# Spin-splitter angle of a d-wave altermagnet

In the two-dimensional d-wave altermagnet modelled below, an electric field along $x$ drives a charge current along $x$ and a pure spin current along $y$. The ratio of the spin current to the charge current is the anisotropy parameter $\eta$ of the bands. The Fermi energy drops out.

## Model and conventions

The two spin species have the energies

$$E_s(\mathbf k)=\frac{\hbar^2}{2m}\left(k_x^2+k_y^2+2s\eta k_xk_y\right),\qquad s=\pm1,\quad |\eta|<1 .$$

- The label $s$ means spin projection $s\hbar/2$ on the Néel axis. There is no spin-orbit term, so $s$ is conserved.
- Energies are counted from the band bottom, which is at $\mathbf k=0$ for both species.
- The electron charge is $-e$ with $e>0$. The field is $\mathbf E=E\hat{\mathbf x}$, uniform and constant in time.
- Collisions conserve spin and have the same constant scattering time $\tau$ for both species.
- The system is uniform, so there are no diffusion currents.

The spin splitting is

$$E_+-E_-=\frac{2\hbar^2\eta}{m}k_xk_y .$$

It vanishes on the lines $k_x=0$ and $k_y=0$, and it changes sign when $\mathbf k$ is rotated by $\pi/2$. This is the d-wave form.

Let $j_i^s$ be the charge current density carried by species $s$ in direction $i$. In two dimensions it is a current per width. Define

$$J_x=j_x^++j_x^-,\qquad J_y=j_y^++j_y^-,\qquad J_y^{\rm sp}=j_y^+-j_y^- .$$

The spin current $J_y^{\rm sp}$ is thus in charge units. Each electron carries charge $-e$ and angular momentum $s\hbar/2$, so the flow of angular momentum along $y$ is $-(\hbar/2e)J_y^{\rm sp}$.

The spin-splitter angle is defined here as the ratio

$$\theta_{\rm SS}=\frac{J_y^{\rm sp}}{J_x},$$

and the claim is $\theta_{\rm SS}=\eta$.

## Route 1: Boltzmann equation and Fermi-surface average

**Step 1: the distribution.** The field changes the wave vector at the rate $\dot k_x=-eE/\hbar$. In the steady state this drift balances relaxation towards the Fermi function $f_0(E_s)$:

$$-\frac{eE}{\hbar}\frac{\partial f^s}{\partial k_x}=-\frac{f^s-f_0}{\tau}.$$

To first order in $E$, replace $f^s$ by $f_0$ on the left. With $\partial E_s/\partial k_x=\hbar v_x$ this gives

$$f^s-f_0=eE\tau\,v_x\,f_0'(E_s).$$

The velocity is odd in $\mathbf k$ and $f_0'$ is even. The correction therefore integrates to zero, and the density of each species is unchanged.

**Step 2: the conductivities.** The current of species $s$ is $-e$ times the sum of $v_i(f^s-f_0)$ over states. Dividing by $E$,

$$\sigma_{ix}^s=e^2\tau\int\frac{d^2k}{(2\pi)^2}\,v_iv_x\left(-f_0'(E_s)\right).$$

The velocities are

$$v_x=\frac{\hbar}{m}(k_x+s\eta k_y),\qquad v_y=\frac{\hbar}{m}(k_y+s\eta k_x).$$

**Step 3: coordinates that follow the ellipse.** Rotate by $\pi/4$ to

$$k_u=\frac{k_x+k_y}{\sqrt2},\qquad k_v=\frac{k_y-k_x}{\sqrt2}.$$

Since $2k_xk_y=k_u^2-k_v^2$, the energy becomes diagonal:

$$E_s=\frac{\hbar^2}{2m}\left[(1+s\eta)k_u^2+(1-s\eta)k_v^2\right].$$

Both coefficients are positive for $|\eta|<1$, so each contour of constant energy is an ellipse. Now set

$$k_u=\frac{\kappa\cos\varphi}{\sqrt{1+s\eta}},\qquad k_v=\frac{\kappa\sin\varphi}{\sqrt{1-s\eta}} .$$

Then $E_s=\hbar^2\kappa^2/2m$ depends on $\kappa$ alone, and the area element is

$$d^2k=\frac{\kappa\,d\kappa\,d\varphi}{\sqrt{1-\eta^2}} .$$

**Step 4: the angular averages.** Along the principal axes the velocities are

$$v_u=\frac{\hbar\kappa}{m}\sqrt{1+s\eta}\,\cos\varphi,\qquad v_v=\frac{\hbar\kappa}{m}\sqrt{1-s\eta}\,\sin\varphi .$$

The original components are $v_x=(v_u-v_v)/\sqrt2$ and $v_y=(v_u+v_v)/\sqrt2$. The average of $v_uv_v$ over $\varphi$ is zero, and $\cos^2\varphi$ and $\sin^2\varphi$ each average to $1/2$. Hence

$$\langle v_x^2\rangle=\frac{\langle v_u^2\rangle+\langle v_v^2\rangle}{2}=\frac{\hbar^2\kappa^2}{2m^2},$$

$$\langle v_yv_x\rangle=\frac{\langle v_u^2\rangle-\langle v_v^2\rangle}{2}=s\eta\,\frac{\hbar^2\kappa^2}{2m^2}.$$

At every energy the second average is $s\eta$ times the first.

**Step 5: the energy integral.** Use $\kappa\,d\kappa=m\,d\varepsilon/\hbar^2$ and $\hbar^2\kappa^2/2m^2=\varepsilon/m$. Then

$$\sigma_{xx}^s=\frac{e^2\tau}{2\pi\hbar^2\sqrt{1-\eta^2}}\int_0^\infty\varepsilon\left(-f_0'(\varepsilon)\right)d\varepsilon,\qquad \sigma_{yx}^s=s\eta\,\sigma_{xx}^s .$$

The first expression has the same value for $s=+1$ and $s=-1$. Call it $g$. The currents are

$$J_x=2gE,\qquad J_y=\eta gE-\eta gE=0,\qquad J_y^{\rm sp}=\eta gE+\eta gE=2\eta gE,$$

and therefore

$$\boxed{\theta_{\rm SS}=\eta}$$

The Fermi energy and the temperature enter through the energy integral in $g$, which cancels in the ratio.

At zero temperature $-f_0'$ is a delta function at $E_F$, so the integral equals $E_F$ and

$$g=\frac{e^2\tau E_F}{2\pi\hbar^2\sqrt{1-\eta^2}} .$$

## Route 2: Heisenberg equation and free flights

This route follows the velocity of one electron between collisions. It uses neither a Fermi function nor an integral over the Fermi surface.

**Step 1: acceleration.** With $\mathbf p=\hbar\mathbf k$ as the momentum operator, an electron of species $s$ has the Hamiltonian

$$H_s=\frac{1}{2m}\left(p_x^2+p_y^2+2s\eta p_xp_y\right)+eEx .$$

The last term is the potential energy of a charge $-e$ in the field $E\hat{\mathbf x}$. The Heisenberg equation $\dot A=(i/\hbar)[H_s,A]$ gives for the positions

$$v_x=\frac{p_x+s\eta p_y}{m},\qquad v_y=\frac{p_y+s\eta p_x}{m},$$

and for the momenta

$$\dot p_x=-eE,\qquad \dot p_y=0 .$$

Combining the two pairs,

$$\dot v_x=-\frac{eE}{m},\qquad \dot v_y=-s\eta\,\frac{eE}{m}.$$

The force has no $y$ component, yet the electron accelerates along $y$, because $v_y$ contains $p_x$. The sign of this sideways acceleration is set by the spin. Both accelerations are plain numbers, the same for every state of the species.

**Step 2: average over free flights.** Let collisions occur at random with the constant rate $1/\tau$. The probability that an electron has had no collision during the last time $t$ is $e^{-t/\tau}$. The time since its last collision therefore has the probability density $e^{-t/\tau}/\tau$, with the mean

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\tau .$$

Let the velocity just after a collision average to zero in each species. This holds if the collision sends electrons to $\mathbf k$ and $-\mathbf k$ with equal probability. The mean velocity is then acceleration times mean flight time:

$$\bar v_x^s=-\frac{eE\tau}{m},\qquad \bar v_y^s=-s\eta\,\frac{eE\tau}{m}.$$

**Step 3: currents.** Let $n_s$ be the density of species $s$. With $j_i^s=-en_s\bar v_i^s$,

$$j_x^s=\frac{n_se^2\tau}{m}E,\qquad j_y^s=s\eta\,\frac{n_se^2\tau}{m}E .$$

The reflection $k_y\to-k_y$ turns $E_+$ into $E_-$. At a common chemical potential the two species thus have equal densities, $n_+=n_-=n/2$. Summing,

$$J_x=\frac{ne^2\tau}{m}E,\qquad J_y=0,\qquad J_y^{\rm sp}=\eta\,\frac{ne^2\tau}{m}E,$$

so that again

$$\boxed{\theta_{\rm SS}=\eta}$$

The Fermi energy enters through $n$, which cancels.

**Agreement of the separate currents.** The two routes also agree on the conductivity itself. From the area element of Route 1, the density of states per species is $m/(2\pi\hbar^2\sqrt{1-\eta^2})$, so

$$n_s=\frac{m}{2\pi\hbar^2\sqrt{1-\eta^2}}\int_0^\infty f_0\,d\varepsilon .$$

Integration by parts turns $\int_0^\infty f_0\,d\varepsilon$ into $\int_0^\infty\varepsilon(-f_0')\,d\varepsilon$, because $\varepsilon f_0$ vanishes at both limits. Hence $g=n_se^2\tau/m$ at any temperature.

## What each route assumes

Both routes use the quadratic bands, conserved spin, a uniform system and a field along $x$. They differ in the rest.

| | Route 1 | Route 2 |
|---|---|---|
| Description of the electrons | Distribution over $\mathbf k$ | Mean velocity of a species |
| Occupation | Fermi function near equilibrium | Densities $n_s$ |
| Field strength | First order in $E$ | No expansion in $E$ |
| Collisions | Relaxation towards $f_0$ in time $\tau$ | Random events at rate $1/\tau$, zero mean velocity afterwards |
| Property of the band | Velocities on contours of constant energy | Constant second derivatives of $E_s$ |

**Energy-dependent scattering time.** Route 1 still gives $\eta$ if $\tau$ is a function of energy. The factor $\tau(\varepsilon)$ then stands inside both energy integrals, and the angular averages keep their ratio $s\eta$ at each energy. Route 2 as written needs a constant rate, since the energy of an electron changes during its flight.

**Unequal species.** Suppose that the species have different conductivities $g_+$ and $g_-$, for instance from different scattering times. With the field still along $x$,

$$\frac{J_y^{\rm sp}}{J_x}=\frac{\eta g_++\eta g_-}{g_++g_-}=\eta,\qquad J_y=\eta(g_+-g_-)E .$$

The ratio survives, but the transverse current is no longer a pure spin current. If a uniform transverse field $E_y$ now holds $J_y$ at zero, the ratio changes too. Write $P=(g_+-g_-)/(g_++g_-)$. By the symmetry of the bands under exchange of $x$ and $y$, $\sigma_{yy}^s=g_s$ and $\sigma_{xy}^s=s\eta g_s$. The condition $J_y=0$ gives $E_y=-\eta PE_x$, and then

$$J_x=(g_++g_-)(1-\eta^2P^2)E_x,\qquad J_y^{\rm sp}=\eta(g_++g_-)(1-P^2)E_x,$$

$$\frac{J_y^{\rm sp}}{J_x}=\eta\,\frac{1-P^2}{1-\eta^2P^2}.$$

Equal scattering times make $P=0$. The transverse field is then zero, and both electrical conditions give $\eta$.

## Field in another direction

Let the field make an angle $\chi$ with the $x$ axis, and let the transverse direction be $\chi+\pi/2$. With equal species, the conductivity matrix is

$$\sigma^s=g\begin{pmatrix}1&s\eta\\ s\eta&1\end{pmatrix}.$$

Projecting on the field direction $(\cos\chi,\sin\chi)$ and on the transverse direction $(-\sin\chi,\cos\chi)$ gives

$$\frac{J_\perp^{\rm sp}}{J_\parallel}=\eta\cos2\chi,\qquad \frac{J_\parallel^{\rm sp}}{J_\parallel}=\eta\sin2\chi .$$

For $\chi=0$ the spin current is purely transverse. For $\chi=\pi/4$ the field lies along a principal axis of both ellipses, and the spin current is purely longitudinal. A write line that relies on the transverse spin current of this model therefore gets the largest ratio when it runs along $x$ or $y$.

The field angle $\chi$ runs over half a turn in the plot of both ratios, with the anisotropy held at the assumed value $\eta=$ 0.3. Each ratio vanishes where the other is largest in magnitude. The transverse one has opposite signs for fields along $x$ and along $y$.

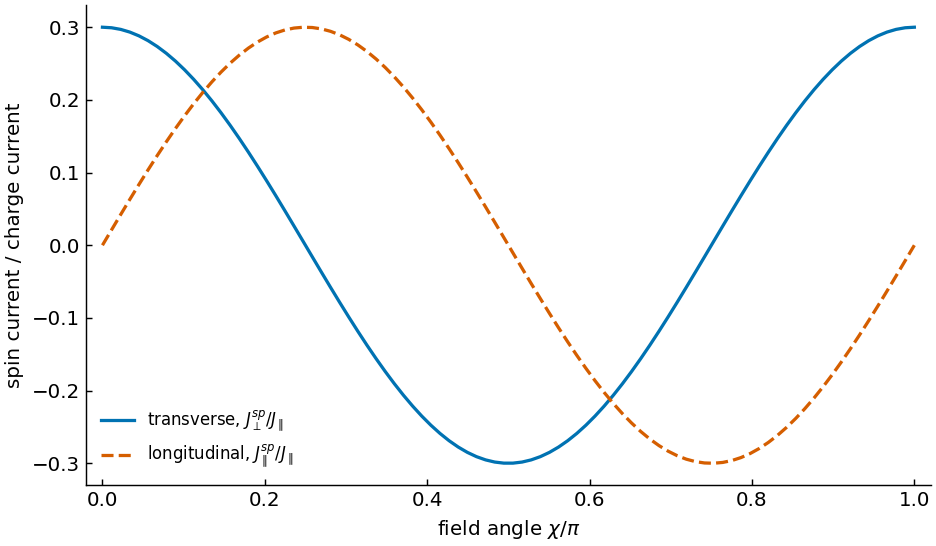

## Numbers for a low-density metal

Take a model metal with $E_F=$ 0.1 eV at zero temperature. The assumed parameters are $\eta=$ 0.3, $m=$ 0.5 free-electron masses and $\tau=$ 50 fs. The field is 10000 V/m. The second row of the table doubles the Fermi energy and keeps everything else.

| $E_F$ (eV) | $n$ (cm$^{-2}$) | $J_x$ (A/m) | $J_y^{\rm sp}$ (A/m) | $J_y^{\rm sp}/J_x$ |
|---|---|---|---|---|
| 0.1 | 2.19 × 10¹³ | 6.17 | 1.85 | 0.300 |
| 0.2 | 4.38 × 10¹³ | 12.3 | 3.70 | 0.300 |

The density and both currents double, while the ratio stays at $\eta$.

The current of each species points at an angle $\arctan(s\eta)$ to the $x$ axis, which is $\pm$16.7 degrees here. This geometric angle and the ratio $\theta_{\rm SS}$ are related by $\tan(\text{angle})=\theta_{\rm SS}$ for $s=+1$.